# Orthogonalisation corrections and the rotation barrier of ethane

## The second-order corrections

Let real, normalised atomic orbitals have the overlap matrix $S=1+s$, where $s$ vanishes between orbitals of the same atom and has eigenvalues between $-1$ and $1$. Split the one-electron matrix into a Mulliken term and a resonance integral $\beta$, which is also taken to vanish within an atom:

$$H_{\mu\nu}=\tfrac12S_{\mu\nu}(\varepsilon_\mu+\varepsilon_\nu)+\beta_{\mu\nu},\qquad \varepsilon_\mu=H_{\mu\mu}.$$

With $D=\mathrm{diag}(\varepsilon_\mu)$ this reads $H=D+\tfrac12(sD+Ds)+\beta$. Count $s$ and $\beta$ as first order and insert $S^{-1/2}=1-\tfrac12s+\tfrac38s^2-\dots$ into $S^{-1/2}HS^{-1/2}$. The Mulliken term cancels at first order. At second order $s^2D+Ds^2$ has the coefficient $\tfrac38-\tfrac14$ and $sDs$ has $\tfrac14-\tfrac12$. The result is $D+\beta+V$, with

$$V=-\tfrac12(s\beta+\beta s)+W,\qquad W=\tfrac18[s,[s,D]],$$

or, element by element,

$$V_{\mu\nu}=-\frac12\sum_r(s_{\mu r}\beta_{r\nu}+\beta_{\mu r}s_{r\nu})+\frac18\sum_r s_{\mu r}s_{r\nu}(\varepsilon_\mu+\varepsilon_\nu-2\varepsilon_r).\tag{1}$$

If $\mu$ and $\nu$ belong to one atom, the element is called one-centre (1c), and its two sums are scaled by $F_1$ and $F_2$. If they belong to different atoms, $r$ must lie on a third; these three-centre (3c) sums are scaled by $G_1$ and $G_2$. OM1 keeps the one-centre corrections, OM2 keeps both kinds, and OM3 keeps both kinds with $F_2=G_2=0$.

## The model and the question

Describe each of the six C–H bonds of ethane by a carbon hybrid $t$ and a hydrogen orbital $h$, with mutual overlap $\sigma$ and level difference $\delta=\varepsilon_t-\varepsilon_h$. The methyl groups are rigid, and the C–C bond orbitals are omitted. For two bonds on opposite carbons, with dihedral angle $\varphi$ and $x=\cos\varphi$, take

$$s_{tt'}=a=a_1x,\qquad s_{th'}=s_{ht'}=b=b_0+b_1x,\qquad s_{hh'}=c=c_0e^{\kappa x}.$$

The terms linear in $x$ represent the $p$ components perpendicular to the axis. The exponential is the overlap of Gaussian orbitals whose squared distance is linear in $x$. All other overlaps are zero, and $\beta=-ks$ with a positive energy $k$.

The electrons are independent, and the energy $E$ is twice the sum of the six lowest eigenvalues of $D+\beta+V$, with $V$ scaled by the same factors for all atoms. The barrier is $B=E_{\text{eclipsed}}-E_{\text{staggered}}$.

All parameters are assumed, so the results are those of the model. The reference values are $k$ = 6 eV, $\sigma$ = 0.6, $a_1$ = 0.12, $b_0$ = 0.02, $b_1$ = 0.05, $c_0$ = 0.05, $\kappa$ = 0.7, $G_1$ = 0.5, $F_1$ = 0.5, $F_2$ = 1, $G_2$ = 0.5 and $\delta=0$.

**Question.** In which direction, and by how much, does $B$ move under each of the following changes, made singly?

1. The three-centre corrections are switched off, as in OM1.
2. $F_1$ is doubled.
3. $\kappa$ is halved.
4. All overlaps between the methyl groups are multiplied by $\eta$ = 0.8.
5. The $\tfrac18$ terms are dropped, as in OM3, at a small nonzero $\delta$.

## The barrier at second order

At $\delta=0$ the matrix $D$ is a constant, $W$ vanishes, and the scaled correction is $kF_1(s^2)_{\rm 1c}+kG_1(s^2)_{\rm 3c}$. An isolated bond has an occupied orbital $u=(t+h)/\sqrt2$ and an empty orbital $w=(t-h)/\sqrt2$, separated by $2k\sigma$. To second order in $a$, $b$ and $c$ there are two contributions to the energy.

The first is the expectation value of $V$. Each bond of the opposite group adds $kF_1(a^2+b^2)$ to $V_{tt}$, $kF_1(b^2+c^2)$ to $V_{hh}$ and $kG_1b(a+c)$ to $V_{th}$. All four elements of the density matrix of a bond equal 1.

The second is delocalisation from $u$ into an orbital $w'$ of the opposite group, with coupling $X=-k(a-c)/2$. The correction $V$ adds nothing to $X$ at first order, because $u$ and $w'$ are eigenvectors of the intrabond part of $s$ with eigenvalues $\sigma$ and $-\sigma$, whose sum is zero. Two electrons and two directions of transfer give $-2X^2/(k\sigma)$ per pair of bonds. Couplings among occupied orbitals leave the sum of their levels unchanged.

Summing over the nine pairs of bonds gives

$$E^{(2)}=k\sum_{\rm pairs}\left[2F_1(a^2+2b^2+c^2)+4G_1b(a+c)-\frac{(a-c)^2}{2\sigma}\right].$$

Reversing the sign of all orbitals on one group reverses $a$, $b$ and $c$ without changing $E$, so the next term is of fourth order.

Write $\langle f\rangle$ for the eclipsed sum of a function $f(x)$ minus its staggered sum:

$$\langle f\rangle=3\left[f(1)+2f(-\tfrac12)-2f(\tfrac12)-f(-1)\right].$$

This vanishes for any polynomial of degree two or less, so $a^2$, $b^2$ and $ab$ drop out:

$$B=2kF_1\langle c^2\rangle+4kG_1\langle bc\rangle+\frac{k}{\sigma}\left(\langle ac\rangle-\tfrac12\langle c^2\rangle\right).\tag{2}$$

With $g(\kappa)=\langle e^{\kappa x}\rangle=6[\sinh\kappa-2\sinh(\kappa/2)]$ and its derivative $g'$,

$$\langle c^2\rangle=c_0^2\,g(2\kappa),\qquad \langle bc\rangle=c_0[b_0g(\kappa)+b_1g'(\kappa)],\qquad \langle ac\rangle=a_1c_0\,g'(\kappa).$$

The series $g=\tfrac34\kappa^3+\dots$ has no negative coefficient, so all three brackets are positive for the assumed parameters.

## Prediction by reasoning

**1. No three-centre corrections.** The element $V_{th}$ weakens a C–H bond through the overlap of both its orbitals with a hydrogen of the other group. Since $\langle bc\rangle>0$, this costs more in the eclipsed form. Removing it lowers the barrier: $\Delta B=-4kG_1\langle bc\rangle$.

**2. Doubled $F_1$.** The angle-dependent part of the one-centre correction is a repulsion between hydrogens, proportional to $c^2$. The barrier rises by $\Delta B=2kF_1\langle c^2\rangle$, with $F_1$ at its reference value.

**3. Halved $\kappa$.** Every term of (2) contains $c$, and every bracket is a positive series that starts at $\kappa^2$ or $\kappa^3$. The reference values satisfy $2F_1>1/(2\sigma)$, so all brackets enter with positive weights. Equation (2) therefore falls to less than a quarter of its value.

**4. Smaller overlaps between the groups.** Equation (2) is quadratic in these overlaps, so the barrier falls: $\Delta B=(\eta^2-1)B$.

**5. No $\tfrac18$ terms.** The matrix $W$ is proportional to $\delta$. To first order in $\delta$, the energy it contributes is the trace of its scaled form with the density matrix $P$ at $\delta=0$. Because $F_1=G_1$, the Hamiltonian at $\delta=0$ is a polynomial in $s$. Hence $P$ commutes with $s$, and $\mathrm{Tr}(PW)=0$ for the commutator $W$. The scaled form $F_2W+(G_2-F_2)W_{\rm 3c}$ thus contributes $(G_2-F_2)\,\mathrm{Tr}(PW_{\rm 3c})$.

By (1), each opposite bond adds $\delta\,b(c-a)/8$ to $W_{th}$, which gives the energy $\delta\,b(c-a)/2$ per pair. Between the groups, $W_{tt'}=-W_{hh'}=\sigma b\delta/2$ and $W_{th'}=W_{ht'}$. These elements add $\sigma b\delta/2$ to $X$ and so $\delta\,b(a-c)$ to the delocalisation energy. The total is $\delta\,b(a-c)/2$ per pair, and dropping the terms changes the barrier by

$$\Delta B=-\tfrac12(F_2-G_2)\,\delta\,\langle bc\rangle.\tag{3}$$

With $F_2>G_2$, the barrier falls if the hybrid lies above the hydrogen level and rises if it lies below. For $F_2=G_2$ there is no response at first order in $\delta$.

## Calculation

The brackets are $\langle c^2\rangle$ = 0.00581, $\langle bc\rangle$ = 0.00316 and $\langle ac\rangle$ = 0.00696. The one-centre, three-centre and delocalisation terms of (2) are 34.8, 38.0 and 40.5 meV, giving $B$ = 113.4 meV. Diagonalising the $12\times12$ matrix in both conformations gives 114.3 meV.

| Change | Predicted $\Delta B$ (meV) | $\Delta B$ by diagonalisation (meV) |
|---|---|---|
| 1. Three-centre terms off | -38.0 | -37.6 |
| 2. $F_1$ doubled | 34.8 | 35.6 |
| 3. $\kappa$ halved | -87.2 | -87.9 |
| 4. Overlaps scaled by $\eta$ | -40.8 | -41.3 |

For the fifth change, equation (3) predicts $\Delta B/\delta$ = −0.79 meV per eV. Diagonalisation with and without the $\tfrac18$ terms at $\delta/k$ = 0.0001 gives −0.77 meV per eV. All five predictions have the sign of the diagonalised response and agree with it within 5%.

Changes 1 and 2 act in opposite directions. By (2), the barrier lost on removing the three-centre terms is restored if $F_1$ is replaced by $F_1+2G_1\langle bc\rangle/\langle c^2\rangle$. This value is 1.04 at the reference $\kappa$ and 1.60 at half that $\kappa$. A one-centre factor can therefore absorb the three-centre contribution for one form of the hydrogen–hydrogen overlap, but the same factor does not reproduce the response to a change in that overlap.

Why does the required factor depend on $\kappa$? The plot shows the barrier from (2), its three terms and the barrier from diagonalisation against $\kappa$, with all other parameters at their reference values. The three terms are of similar size at $\kappa$ = 0.7, but towards small $\kappa$ the one-centre term vanishes as $\kappa^3$ and the three-centre term only as $\kappa^2$, so an ever larger $F_1$ is needed to absorb the latter.

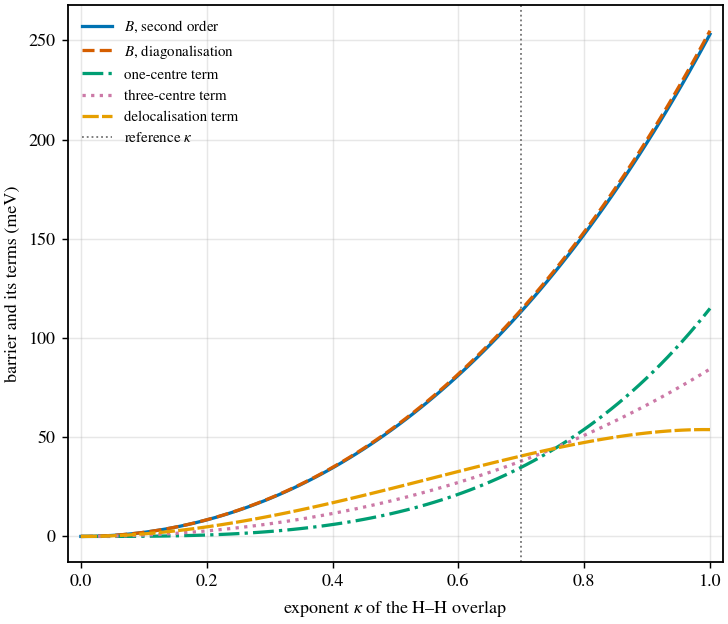

